\section*{Fault coverage needed for known-good die}

\subsection*{Two-site model of a die}

A power module holds $n=12$ parallel SiC MOSFET dies. Model each die by two independent fault sites:
\begin{itemize}
\item site A, fault-free with probability $a$, is seen by the die test;
\item site B, fault-free with probability $b$, is not seen.
\end{itemize}
A die is good if both sites are fault-free, so its yield before test is $Y=ab$, with $0<Y<1$. The test rejects a die if and only if A is faulty. The four states are:

\begin{center}
\begin{tabular}{llll}
A & B & probability & test \\ \hline
good & good & $ab$ & pass \\
good & faulty & $a(1-b)$ & pass (escape) \\
faulty & good & $(1-a)b$ & reject \\
faulty & faulty & $(1-a)(1-b)$ & reject
\end{tabular}
\end{center}

The pass probability is $ab+a(1-b)=a$, hence
\begin{equation}
P(\text{good}\mid\text{pass})=\frac{ab}{a}=b .
\end{equation}

Convention: coverage $T$ is the share of the logarithmic yield loss that the test sees,
\begin{equation}
T=\frac{\ln a}{\ln(ab)}=\frac{\ln a}{\ln Y},\qquad 0\le T\le 1 .
\end{equation}
Then $a=Y^{T}$ and $b=Y^{1-T}$. The fraction of escapes among passed dies is $1-Y^{1-T}$.

\subsection*{Module yield and required coverage}

Premises: passed dies are independent; each attach succeeds independently with probability $y_a$, where $0<y_a\le1$; the module works if and only if all $n$ dies are good and all $n$ attaches succeed. The module yield is
\begin{equation}
M(T)=(b\,y_a)^n=\left(Y^{1-T}y_a\right)^n .
\end{equation}
Its slope is
\begin{equation}
\frac{dM}{dT}=-n\ln Y\;M(T)>0,
\end{equation}
because $\ln Y<0$. A target $M\ge Y_m$, with $0<Y_m<1$, therefore sets a lower bound on $T$. Taking logarithms,
\begin{equation}
n(1-T)\ln Y\ge \ln Y_m-n\ln y_a .
\end{equation}
Division by $n\ln Y<0$ reverses the inequality:
\begin{equation}
T\ge T_*=1-\frac{\ln Y_m-n\ln y_a}{n\ln Y}.
\end{equation}

Limits of the bound:
\begin{itemize}
\item $T\le1$ requires $T_*\le1$, which is equivalent to $y_a^n\ge Y_m$. At equality, $T=1$ is required.
\item If $T_*\le0$, equivalent to $(Yy_a)^n\ge Y_m$, the target is met without a test.
\end{itemize}

In the two-site model the same condition reads
\begin{equation}
b\ge b_*=\frac{Y_m^{1/n}}{y_a}.
\end{equation}

\subsection*{Numbers for twelve dies}

Take an assumed die yield $Y=0.9$, an assumed attach yield $y_a=0.999$ and the target $Y_m=0.95$. The results belong to this model module.

Feasibility: $y_a^{12}=0.9881$ exceeds $Y_m$. Without a test, $M(0)=0.2791$ misses the target. The site probabilities at the bound are
\begin{equation}
b_*=0.99673,\qquad a_*=\frac{Y}{b_*}=0.90295,
\end{equation}
and the coverage is
\begin{equation}
T_*=\frac{\ln a_*}{\ln Y}=0.9689.
\end{equation}
The state probabilities at this coverage are:

\begin{center}
\begin{tabular}{ll}
state & probability \\ \hline
good, passed & 0.90000 \\
faulty, passed & 0.00295 \\
B good, rejected & 0.09673 \\
B faulty, rejected & 0.00032
\end{tabular}
\end{center}

Among passed dies the escape fraction is $1-b_*=0.00327$.

An infeasible case: lower the assumed attach yield to $y_a=0.995$. Then $y_a^{12}=0.9416<Y_m$, and the formula returns $T_*=1.0070>1$. Even complete coverage misses the target.

Attach yields of $y_a=0.999$ and $y_a=0.995$ are compared in the plot of module yield $M(T)$ near complete coverage, with $n=12$ and $Y=0.9$ held fixed. The curve for the higher attach yield crosses the target $Y_m=0.95$ at $T_*=0.9689$, while the curve for the lower one is still below the target at $T=1$.

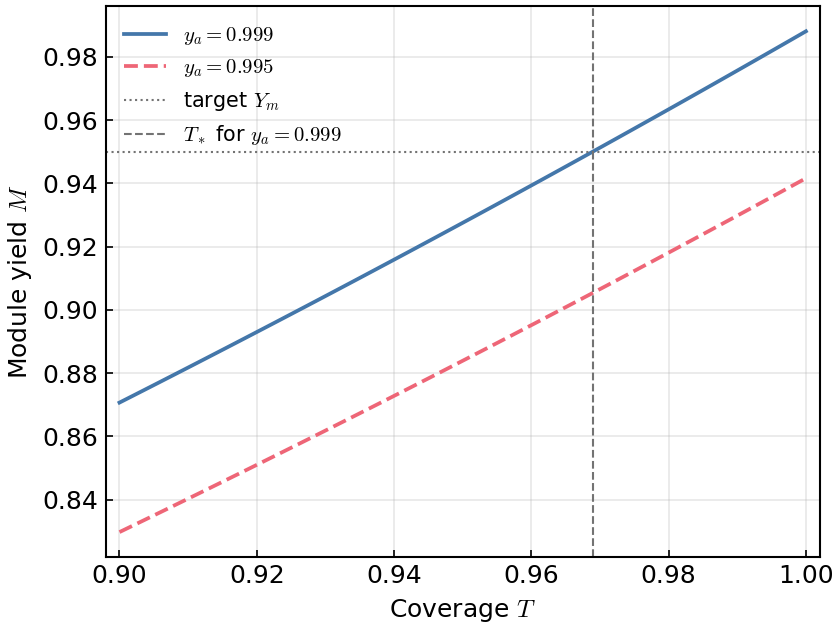

\subsection*{Comparison with many faults}

Let a die have $m$ independent fault sites, site $i$ being fault-free with probability $q_i$. Group the tested sites into A and the untested sites into B:
\begin{equation}
a=\prod_{i\in A}q_i,\qquad b=\prod_{i\in B}q_i,\qquad
T=\frac{\sum_{i\in A}\ln q_i}{\sum_{i}\ln q_i}.
\end{equation}
The four-state table applies unchanged, with ``good'' meaning that every site in the group is fault-free. The two-site model thus gives the same $M(T)$ and $T_*$ as the $m$-site model.

For equal $q_i=Y^{1/m}$ and $k$ tested sites,
\begin{equation}
T=\frac{k}{m},\qquad P(\text{good}\mid\text{pass})=Y^{1-k/m}.
\end{equation}
Coverage is then the plain fraction of faults tested, and the smallest sufficient count is $k=\lceil mT_*\rceil$ when $0\le T_*\le1$.

With an assumed $m=100$ equal sites and the first attach yield, $k=97$:

\begin{center}
\begin{tabular}{lll}
$k$ & $M(k/m)$ & target $Y_m=0.95$ \\ \hline
96 & 0.9393 & missed \\
97 & 0.9513 & met
\end{tabular}
\end{center}

The change of verdict between these two counts brackets $T_*$, as the general bound requires.